# Oligomer fraction of a Flory-distributed resist polymer: limits and scaling

## 1. Definitions and result

The model describes a linear PMMA electron-beam resist whose chain lengths follow the most probable (Flory) distribution. Each repeat unit is followed by another with the same probability $p$, independently of all others, with $0<p<1$. Lengths $i=1,2,\dots$ count repeat units, and end groups carry no mass. The number and weight fractions of chains of length $i$ are

$$x_i=(1-p)\,p^{i-1},\qquad w_i=\frac{i\,x_i}{N}=i\,(1-p)^2p^{i-1},\qquad N=\sum_{i\ge1} i\,x_i=\frac{1}{1-p}.$$

Write $q=1-p=1/N$. The number fraction $\Phi$ and weight fraction $W$ in chains of at most $n$ units follow from the sums over longer chains. With $i=n+j$,

$$1-\Phi=q\,p^n\sum_{j\ge1}p^{j-1}=p^n,$$

$$1-W=q^2p^n\sum_{j\ge1}(n+j)\,p^{j-1}=q^2p^n\left(\frac nq+\frac1{q^2}\right)=p^n(1+nq).$$

Hence

$$\boxed{\,W=1-p^n\,[1+n(1-p)],\qquad \Phi=1-p^n\,}$$

The mean length of the chains counted in $\Phi$ is $\sum_{i\le n}i\,x_i/\Phi=N\,W/\Phi$.

## 2. Dimensional analysis

In terms of masses, the inputs are the repeat-unit mass $m_0$, the number-average chain mass $M_n=Nm_0$ and the cutoff mass $M_c=nm_0$. Three quantities with one dimension leave two independent dimensionless groups, which may be chosen as

$$x=\frac{M_c}{M_n}=\frac nN,\qquad q=\frac{m_0}{M_n}=\frac1N .$$

The first group compares the cutoff with the average chain. The second measures the discreteness of the chain. If $N\to\infty$ at fixed $x$, then $p^n\to e^{-x}$, and $W$ becomes a function of one variable:

$$W\to g(x)=1-(1+x)e^{-x},\qquad \Phi\to1-e^{-x}.$$

The leading effect of discreteness follows from $n\ln(1-q)=-x-xq/2+O(q^2)$ at fixed $x$:

$$W=g(x)+\frac{x(1+x)e^{-x}}{2N}+O(N^{-2}).$$

## 3. Short cutoff or long chains: $n\ll N$

The finite sum $W=q^2\sum_{i=1}^n i\,p^{i-1}$ gives both the leading term and a bound on the error. Bernoulli's inequality states $1-(i-1)q\le p^{i-1}\le1$ for $i\geq 1$. With $\sum_{i=1}^n i=n(n+1)/2$ and $\sum_{i=1}^n i(i-1)=n(n^2-1)/3$,

$$\frac{n(n+1)}{2N^2}\left[1-\frac{2(n-1)}{3N}\right]\le W\le\frac{n(n+1)}{2N^2}.$$

The lower bound is also the Taylor expansion of $W$ through order $q^3$. The same inequality applied to $\Phi=q\sum_{i=1}^n p^{i-1}$ gives

$$\frac nN\left[1-\frac{n-1}{2N}\right]\le\Phi\le\frac nN .$$

The number fraction is therefore linear in $1/N$ to leading order, whereas the weight fraction is quadratic. The extra power comes from the weight $i/N$ of each short chain. Dividing the two expansions gives the mean length of the short chains,

$$N\frac W\Phi=\frac{n+1}{2}\left[1-\frac{n-1}{6N}+O(N^{-2})\right]\qquad(n\text{ fixed}).$$

To leading order this is the mean of the integers from 1 to $n$: the number distribution is flat below the cutoff.

**Sensitivity to chain length.** Differentiation at fixed $n$ gives

$$\frac{\partial W}{\partial q}=n(n+1)\,q\,p^{n-1}>0 .$$

The local exponent in $W\propto N^{-E}$ is consequently

$$E=\frac{\partial\ln W}{\partial\ln q}=\frac{n(n+1)q^2p^{n-1}}{W}=2-\frac{2(n-1)}{3N}+O(N^{-2}).$$

## 4. Long cutoff: $n\gg N$

For fixed $N$ and growing $n$, the small quantity is the weight above the cutoff. With $\lambda=-\ln p$,

$$1-W=\frac nN\,e^{-\lambda n}\left(1+\frac Nn\right),\qquad 1-\Phi=e^{-\lambda n}.$$

The relative correction to the leading term is $N/n$. The weight above the cutoff exceeds the number above it by the factor $1+n/N$.

The decay constant is $\lambda=q+q^2/2+O(q^3)$. Replacing $p^n$ by $e^{-n/N}$ therefore multiplies the tail by $\exp(nq^2/2+\dots)$. For large $N$ this factor stays near one while $n\ll2N^2$. The continuum form thus loses relative accuracy in the far tail even when $N$ is large.

## 5. Short chains: $p\to0$

At fixed $n$, the identity $1+n(1-p)=(n+1)-np$ gives

$$1-W=(n+1)p^n\left[1-\frac{n}{n+1}\,p\right].$$

The leading term is $(n+1)p^n$, and the bracket contains the whole correction. For $n=1$ the result reduces to $W=(1-p)^2$, the weight fraction of single units. The continuum estimate $x^2/2$ would give half of this value, so small $n$ requires the discrete formula whatever the value of $N$.

## 6. Crossovers

**Between the two main regimes.** The leading small-$x$ form $x^2/2$ reaches the plateau $W=1$ at $x=\sqrt2$. For the number fraction, the form $x$ reaches its plateau at $x=1$. In the continuum limit the local exponent is

$$\frac{d\ln g}{d\ln x}=\frac{x^2}{e^x-1-x}.$$

Its reciprocal is $\tfrac12+x/6+x^2/24+\dots$, a series with positive coefficients. The exponent therefore falls steadily from 2 to 0, and passes through 1 at $x=$ 1.793.

**Half of the weight.** Since $g'(x)=xe^{-x}>0$, the equation $g(x_h)=\tfrac12$ has one positive root, $x_h=$ 1.678. The discreteness term of Section 2 shifts this root by $-(1+x_h)/(2N)$. With $n$ continued to real values, half of the weight lies below

$$n_h=x_hN-\frac{1+x_h}{2}+O(N^{-1}).$$

Half of the chains lie below $n=\ln2/\lambda=N\ln2-\tfrac12\ln2+O(N^{-1})$.

**Between discreteness and curvature.** Within the regime $n\ll N$, the estimate $x^2/2$ has two errors of opposite sign. Discreteness raises $W$ by the relative amount $1/n$, and the decay of $p^{i-1}$ lowers it by about $2n/(3N)$. Setting the two-term expansion equal to $n^2/(2N^2)$ gives

$$\left(1+\frac1n\right)\left[1-\frac{2(n-1)}{3N}\right]=1\quad\Longrightarrow\quad n_*^2=1+\frac{3N}{2}.$$

Below $n_*$ the two-term expansion lies above $x^2/2$; above $n_*$ it lies below.

| Regime | Leading form | Relative correction |
|---|---|---|
| $N\to\infty$, $n$ fixed | $W\simeq n(n+1)/(2N^2)$ | $-2(n-1)/(3N)$ |
| $N\to\infty$, $x$ fixed | $W\simeq g(x)$ | $x(1+x)e^{-x}/[2N\,g(x)]$ |
| $n\to\infty$, $N$ fixed | $1-W\simeq(n/N)\,p^n$ | $N/n$ |
| $p\to0$, $n$ fixed | $1-W\simeq(n+1)\,p^n$ | $-np/(n+1)$ |

## 7. Numbers for the PMMA model

The number-average length is $N=$ 5000 and the cutoff is $n=$ 100. With a repeat unit C₅H₈O₂ of mass 100.12 amu, the average chain has a mass of 5.01 × 10⁵ amu and the cutoff lies at 10012 amu. The scaled cutoff is $x=$ 0.0200, which places the system in the regime of Section 3.

| Quantity | Value |
|---|---|
| Propagation probability $p$ | 0.99980 |
| Number fraction $\Phi$ | 0.01980 |
| Weight fraction $W$ | 1.9935 × 10⁻⁴ |
| Upper bound on $W$ | 2.0200 × 10⁻⁴ |
| Lower bound on $W$ | 1.9933 × 10⁻⁴ |
| Estimate $x^2/2$ | 2.0000 × 10⁻⁴ |
| Mean length of the short chains | 50.33 |
| Local exponent $E$ | 1.987 |

The number fraction exceeds the weight fraction by a factor of 99.3. The estimate $x^2/2$ differs from $W$ by a relative amount of 0.0032. This close agreement comes from the cancellation in Section 6: the balance point is $n_*=$ 86.6, and the full formula meets $x^2/2$ at $n=$ 86.9. Discreteness alone would contribute a relative error of $1/n=$ 0.0100.

Half of the weight lies below $n_h=$ 8390.4 units. The far-tail scale $2N^2$ is 5.00 × 10⁷ units.

## 8. Moving through the regimes by chain scission

Let exposure cut each main-chain bond independently with probability $s$, without recombination or loss of mass. A chain of length $j>i$ yields on average $[2s+(j-i-1)s^2](1-s)^{i-1}$ fragments of length $i$: two end positions need one cut each, and $j-i-1$ interior positions need two. A chain of length $i$ survives with probability $(1-s)^{i-1}$. Averaging over the initial distribution gives, per initial chain,

$$q\,[p(1-s)]^{i-1}\left[1+\frac{2sp}{q}+\frac{s^2p^2}{q^2}\right]=q(1+\nu)^2[p(1-s)]^{i-1},\qquad \nu=\frac{sp}{q}=s(N-1).$$

Here $\nu$ is the mean number of cuts per initial chain, because such a chain has $N-1$ bonds on average. Each initial chain becomes $1+\nu$ fragments on average. Dividing by this number leaves a most probable distribution with

$$p'=p(1-s),\qquad q'=1-p'=q(1+\nu),\qquad N'=\frac{N}{1+\nu}.$$

The boxed result therefore holds after scission with $p$ replaced by $p'$. While $n(1+\nu)\ll N$, the oligomer weight fraction grows as $(1+\nu)^2$. The first crossover, at $\nu=1$, separates a fraction set by the initial distribution from one set by the cuts. The second, at $n/N'$ of order one, ends the quadratic growth.

| Cuts per chain $\nu$ | $N'$ | $W$ | Leading form $n(n+1)/(2N'^2)$ |
|---|---|---|---|
| 0 | 5000 | 1.99 × 10⁻⁴ | 2.02 × 10⁻⁴ |
| 1 | 2500 | 7.87 × 10⁻⁴ | 8.08 × 10⁻⁴ |
| 10 | 455 | 0.0212 | 0.0244 |
| 100 | 49.5 | 0.608 | 2.06 |

In the last row the leading form exceeds one and can no longer represent a weight fraction, while the full result remains below one. For the cutoff $n=$ 100, half of the weight is oligomeric when the average length has fallen to $N'=$ 60.4. This requires $\nu=$ 81.8 cuts per initial chain, or a scission probability per bond of $s=$ 0.0164. These values follow from the stated scission model and the given $N$ and $n$.

$\nu$, the mean number of cuts per initial chain, is varied in the plot of the weight fraction $W$ and its leading form, with the initial length $N=$ 5000 and the cutoff $n=$ 100 held fixed. Well below $\nu=1$ both curves are nearly flat, and above it they rise steeply. The full result then bends away from the leading form and levels off towards one, while the leading form continues past one.

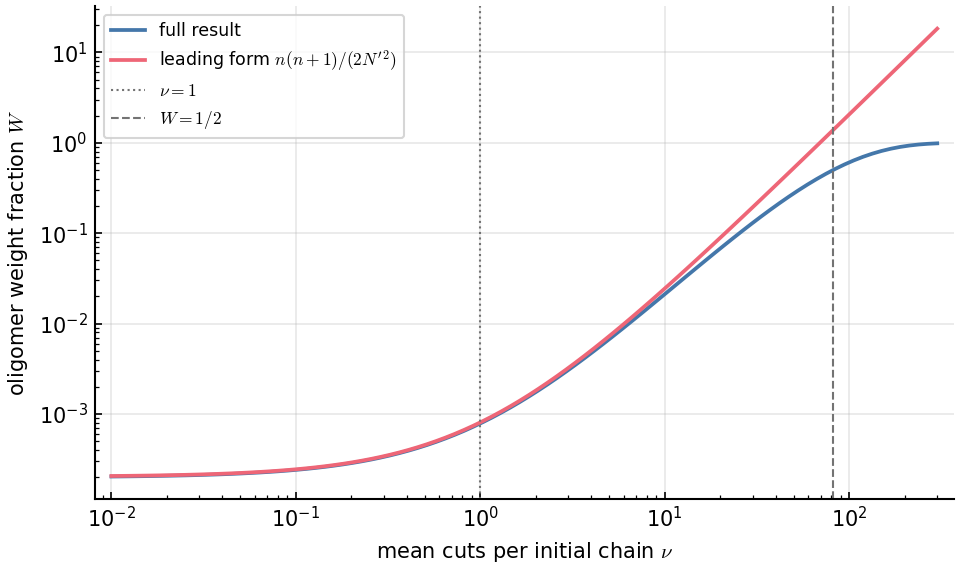

